Dear colleague,

The first calculation in this letter, for the direct ion flux on the floor of your TiN hard-mask slot in a BCl₃/Cl₂ plasma, is wrong. It puts the distribution of the ions' polar angle where the distribution of the velocity across the slot belongs. I take it to its end, show you the symptom that betrays it, isolate the faulty line, and then give you the mended result and the size of the error for a model of your slot.

Premises shared by both calculations

I treat the slot as a trench with vertical walls at x = 0 and x = w, unbounded along y, with z pointing down. The depth d runs from the top of the whole stack, including the mask that lies on the TiN, to a flat floor. The ions are singly charged and have mass M. They cross the plane of the mouth uniformly, with the same flux Γ₀ that falls on the open field. Each has the same downward velocity vz, given by ½Mvz² = eV, where e is the elementary charge and V is the accelerating potential drop. In formulas eV is this product; after a number it is the electronvolt.

The transverse components vx, across the slot, and vy, along it, are independent of each other and of the point of entry. Each is Gaussian with zero mean and variance kTᵢ/M, where k is Boltzmann's constant and Tᵢ is the transverse ion temperature. Since all ions share one vz, weighting them by flux or by number gives the same distribution. Inside the slot they fly in straight lines, without collisions and without deflection by surface charge, and an ion that touches a wall is absorbed.

I measure the transverse velocities in units of v₀ = √(2kTᵢ/M) and write ξ = vx/v₀ and η = vy/v₀. Their joint probability density is

f(ξ, η) = (1/π) exp(−ξ² − η²).   (1)

The ratio v₀/vz equals √(kTᵢ/eV), so an ion with transverse speed v₀ drifts sideways by d√(kTᵢ/eV) on its way down. The width in units of this drift is

a = (w/d) √(eV/kTᵢ).   (2)

The mass has cancelled. Any mixture of singly charged ions from your plasma therefore behaves like a single species, provided that they share V and Tᵢ.

We want F, the ion flux averaged over the floor and divided by Γ₀. Mouth and floor have equal areas, so F is also the fraction of the entering ions that land. Take an ion that enters at x₀ and whose x coordinate changes by Δ during the descent. Its path is straight, so it misses both walls if x₀ and x₀ + Δ both lie between 0 and w. For |Δ| < w the entry points that satisfy this fill a length w − |Δ|. Among ions with a given Δ, the share that lands is thus

P = 1 − |Δ|/w for |Δ| < w, and P = 0 otherwise.   (3)

What remains is to average P over the ions. I use the error function erf(a) = (2/√π) ∫₀ᵃ exp(−u²) du and its complement erfc(a) = 1 − erf(a).

The wrong attempt

I label the lines of this attempt with W and call its answer G, to keep it apart from the true F.

Describe each ion by its polar angle θ from the vertical. With ρ = √(ξ² + η²) we have tan θ = ρ√(kTᵢ/eV). Integrating (1) over a ring of radius ρ, whose circumference is 2πρ, gives the density of ρ:

p(ρ) = 2ρ exp(−ρ²), for ρ ≥ 0.   (W1)

An ion inclined at θ moves sideways by d tan θ while it descends. The attempt takes this distance as the displacement in (3):

|Δ| = d tan θ, so that |Δ|/w = ρ/a.   (W2)

Ions with ρ > a are then all lost, and the others land with probability 1 − ρ/a. The average is

G = ∫₀ᵃ (1 − ρ/a) 2ρ exp(−ρ²) dρ.   (W3)

Integrate by parts, with 1 − exp(−ρ²) as the antiderivative of p. The boundary term vanishes at ρ = 0 through this antiderivative and at ρ = a through the factor 1 − ρ/a. This leaves

G = (1/a) ∫₀ᵃ [1 − exp(−ρ²)] dρ = 1 − √π erf(a)/(2a).   (W4, wrong)

The integral form shows that G is the mean, over the interval from 0 to a, of a function that rises from 0 to 1. Hence G lies between 0 and 1, increases with a, tends to 1 for a shallow slot and tends to 0 for a deep one. It also rises with V and falls with Tᵢ. None of these checks would warn you of the mistake.

The symptom

Look at a deep, narrow slot, where a is small. Expanding the exponential in (W4) and integrating term by term gives

G = a²/3 − a⁴/10 + …   (W5, wrong)

According to this, the flux falls as (w/d)², and doubling the depth of a slot that is already deep leaves a quarter of it.

Compare this with a lower bound that follows directly from the premises. The descent takes the time d/vz, in which x changes by d vx/vz = wξ/a. Integrating (1) over all η gives the density of ξ:

g(ξ) = exp(−ξ²)/√π.   (4)

Now count just the ions with |ξ| < a/2. They move across the slot by less than w/2, so by (3) at least half of them land. Their interval in ξ has length a, and within it g is at least exp(−a²/4)/√π. The remaining ions cannot lower the count, so

F ≥ B, with B = a exp(−a²/4)/(2√π).   (5)

For small a this bound is linear in a, whereas G is quadratic, and so G/B tends to zero. At a = 1/2 the attempt gives G = 0.0774, while the bound demands at least 0.133. The attempt delivers fewer ions to the floor than a subset of the ions delivers by itself, so it contradicts its own premises.

The power of a tells you where to look. In the (ξ, η) plane the attempt admits a disc of radius a, which holds the probability 1 − exp(−a²), close to a² when a is small. A disc limits both transverse components, as if the opening had walls on every side. The two walls of a slot admit the strip |ξ| < a, unbounded in η. That strip holds the probability erf(a), close to 2a/√π when a is small. A flux that falls as the square of w/d is the mark of a second confinement, which your slot does not have.

The faulty line

The fault is in (W2). Line (W1) is the correct density of ρ, and (W3) and (W4) follow correctly from (W1) and (W2). But d tan θ is the length of the whole horizontal displacement, while the Δ of (3) is its component across the slot. Let φ be the azimuth of the transverse velocity, measured from the x axis, so that ξ = ρ cos φ. The line should have read

|Δ| = d tan θ |cos φ|, so that |Δ|/w = ρ|cos φ|/a = |ξ|/a.   (6)

By dropping cos φ, the attempt turns every ion so that it heads squarely for a wall. To see the effect, take an ion with vx = 0 and with vy so large that ρ > a. It flies parallel to the walls and lands wherever it enters, yet (W2) counts it as lost.

This also fixes the sign of the error. Since |cos φ| ≤ 1, line (W2) overstates the displacement of every ion that has vy ≠ 0, and P decreases with displacement until it reaches zero. Therefore G < F for every a > 0: the attempt makes the shadowing too strong.

The mended derivation

With (6), the landing probability is 1 − |ξ|/a for |ξ| < a, whatever the value of η. We can therefore integrate η out first, which leaves the density (4). Unlike p(ρ), which vanishes at ρ = 0, this density has its maximum at zero, at the very ions that are surest to land. The two signs of ξ contribute equally, so

F = (2/√π) ∫₀ᵃ (1 − ξ/a) exp(−ξ²) dξ.   (7)

The first term in the bracket gives erf(a) by definition. For the second we need ∫₀ᵃ ξ exp(−ξ²) dξ = [1 − exp(−a²)]/2. The mean direct ion flux on the floor, relative to the open field, is then

F = erf(a) − [1 − exp(−a²)]/(a√π), with a = (w/d)√(eV/kTᵢ).   (8)

You can check this from the floor's side, without using (3). An ion that arrives at the floor point x started from x − wξ/a, and this point must lie in the mouth. That requires −a(1 − x/w) < ξ < ax/w. Integrating (4) between these limits gives the local flux:

Γ(x)/Γ₀ = ½ [erf(ax/w) + erf(a(1 − x/w))].   (9)

When we average over x from 0 to w, the two terms contribute equally, and their sum is (1/a) ∫₀ᵃ erf(u) du. An antiderivative of erf(u) is u erf(u) + exp(−u²)/√π, and inserting the limits returns (8).

You may also keep the polar angle, as long as you keep the azimuth with it. At fixed φ, line (6) differs from (W2) by the replacement of a with a/|cos φ|. The density (1) does not depend on φ, so the azimuth is uniformly distributed. Consequently F is the average of G(a/cos φ) over φ from 0 to π/2. The wrong answer is the value at φ = 0, the direction with the heaviest loss, used for all directions.

For a deep slot, expanding the exponential in (7) gives

F = (a/√π)(1 − a²/6 + …).   (10)

The leading term is twice that of the bound (5), so the contradiction is gone. In this limit the flux falls as w/d, and doubling the depth halves it. The ratio G/F approaches √π a/3 and thus goes to zero with a.

For large a it is more convenient to work with the lost fraction 1 − F. An ion is lost with probability |ξ|/a if |ξ| < a, and with probability 1 otherwise. The mean of |ξ| under (4) is 1/√π. If we use |ξ|/a for all ions and then subtract the excess r that this assigns to those with |ξ| > a, we obtain

1 − F = 1/(a√π) − r, with 0 < r < exp(−a²)/(2√π a³).   (11)

Here r is 2/√π times the integral of (ξ/a − 1) exp(−ξ²) from a to infinity. Its upper bound follows on putting ξ = a + t and using exp(−ξ²) ≤ exp(−a²) exp(−2at). The leading term of (11) is (d/w)√(kTᵢ/(πeV)), a loss proportional to the aspect ratio d/w.

The wrong counterpart, from (W4), is 1 − G = [√π/(2a)] [1 − erfc(a)]. Its leading term is also proportional to d/w, but it contains the mean of ρ, which is √π/2, in place of the mean of |ξ|. For large a the ratio of the two losses therefore tends to π/2. This is the reciprocal of 2/π, the mean of the factor |cos φ| that was dropped. In this limit the attempt overstates the loss by 57.1 %.

The size of the error in your slot

I assume a slot of width 20 nm, cut through an assumed 30 nm of TiN under an assumed 50 nm of mask. For the ions from the BCl₃/Cl₂ plasma I assume V = 100 V and kTᵢ = 0.5 eV. All the numbers below belong to this model and are not properties of TiN or of the gas mixture.

When the floor reaches the bottom of the TiN, the depth is d = 80 nm and a = 3.54. The mended formula (8) gives F = 0.840, whereas the wrong formula (W4) gives G = 0.749. The attempt thus puts the floor flux too low by 10.8 % of its true value. It sends 25.1 % of the entering ions into the walls, where the correct share is 16.0 %.

The remainder r in (11) is below 2.4 × 10⁻⁸ here, so the ratio of the losses, 1.571, is close to its limit π/2. The bound (5) is just 0.0438 at this value of a, and G satisfies it. You would not have caught the mistake by testing the bound at this one geometry; the symptom appears when the formula is taken to small a.

The plot below shows F, G and the bound B against a on logarithmic axes, with your slot marked at a = 3.54. Toward small a, F runs parallel to B, with slope 1, while G steepens to slope 2. The wrong curve falls under the bound for a below about 0.87, whereas F stays above it throughout.

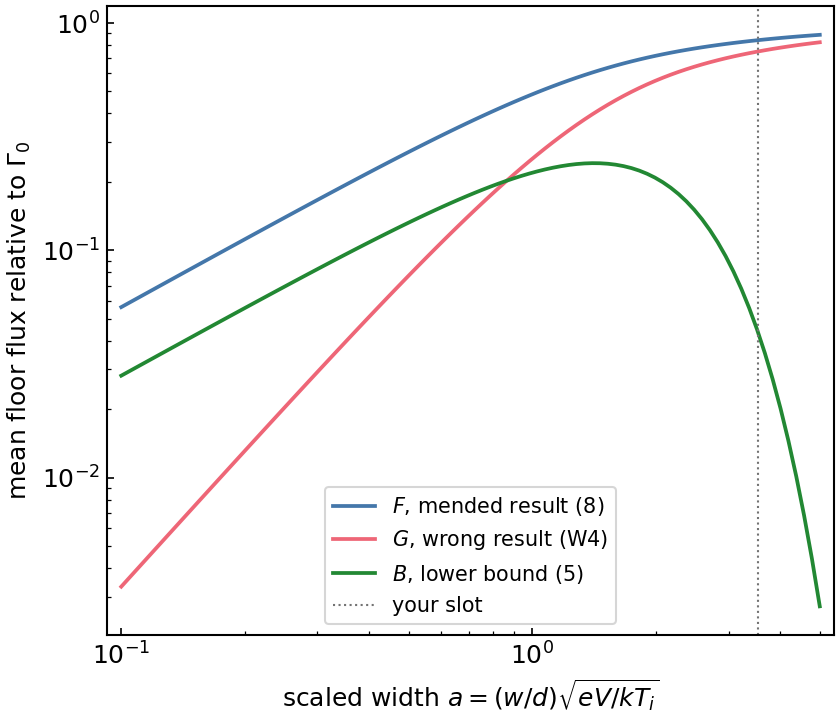

The table keeps the depth and the ion parameters and adds four more assumed widths. The flux deficit is 1 − G/F, and the loss ratio is (1 − G)/(1 − F).

w (nm) | a | F (right) | G (wrong) | flux deficit (%) | loss ratio
80 | 14.1 | 0.960 | 0.937 | 2.4 | 1.571
40 | 7.07 | 0.920 | 0.875 | 4.9 | 1.571
20 | 3.54 | 0.840 | 0.749 | 10.8 | 1.571
10 | 1.77 | 0.682 | 0.505 | 26.0 | 1.559
5 | 0.884 | 0.443 | 0.209 | 52.7 | 1.419

The flux deficit grows from row to row as the slot narrows. In the narrowest slot the attempt gives less than half of the true flux.

To turn flux into etch time I need three more premises: the mask keeps its thickness, the floor stays flat, and the floor recedes at the rate R₀F, with F taken at the momentary depth. For the open-field rate I assume R₀ = 0.5 nm/s, so the open field clears in 60 s. In the slot the depth grows from the mask thickness d₁ to the full stack thickness d₂, and the clearing time t is the integral of 1/(R₀F) over this range of depths.

At the earlier, shallower stages a is larger and the bound on r is smaller than at the end. I therefore drop r and write F = 1 − d/L, with L = w√(πeV/kTᵢ). The integral is then

t = (L/R₀) ln[(L − d₁)/(L − d₂)].   (12)

For the 20 nm slot, L = 501 nm and t = 69.0 s. The leading term of the wrong formula has the same form with L replaced by (2/π)L = 319 nm, and it gives 75.4 s. Numerical integration with the full expressions (8) and (W4) confirms both values, giving 69.0 s and 75.4 s. Measured against the open-field time, the slot needs an overetch of 14.9 %, whereas the attempt would have you allow 25.7 %.

The error takes another form if you work backwards from an etch lag to the ion temperature. Suppose that you read the ratio of slot rate to open-field rate at the final depth and obtain the model's value, 0.840. Solving G(a′) = 0.840 gives a′ = 5.55 in place of 3.54. At fixed w, d and V, definition (2) makes the temperature proportional to 1/a². You would infer kTᵢ = 0.203 eV instead of 0.5 eV, too low by the factor 4/π² that follows from the ratio of the leading losses.

With that false temperature, the wrong formula closely reproduces the wider slots, because both losses are proportional to d/w at large a. It gives 0.920 for the 40 nm slot, against the true 0.920, and 0.681 for the 10 nm slot, against 0.682. For the 5 nm slot it gives 0.393 against 0.443, which is 11 % too low. No choice of temperature can repair it at all widths, since rescaling a cannot turn the quadratic law (W5) into the linear law (10). A good fit to wide slots with Tᵢ left free therefore cannot tell you which formula is right. To separate them you need either an independent value of Tᵢ or slots narrow enough to bring a down to about 1.

For a long slot with vertical absorbing walls, straight ion paths, a single downward velocity and Gaussian transverse velocities, the mean direct flux on the floor is Γ₀F, with F given by (8).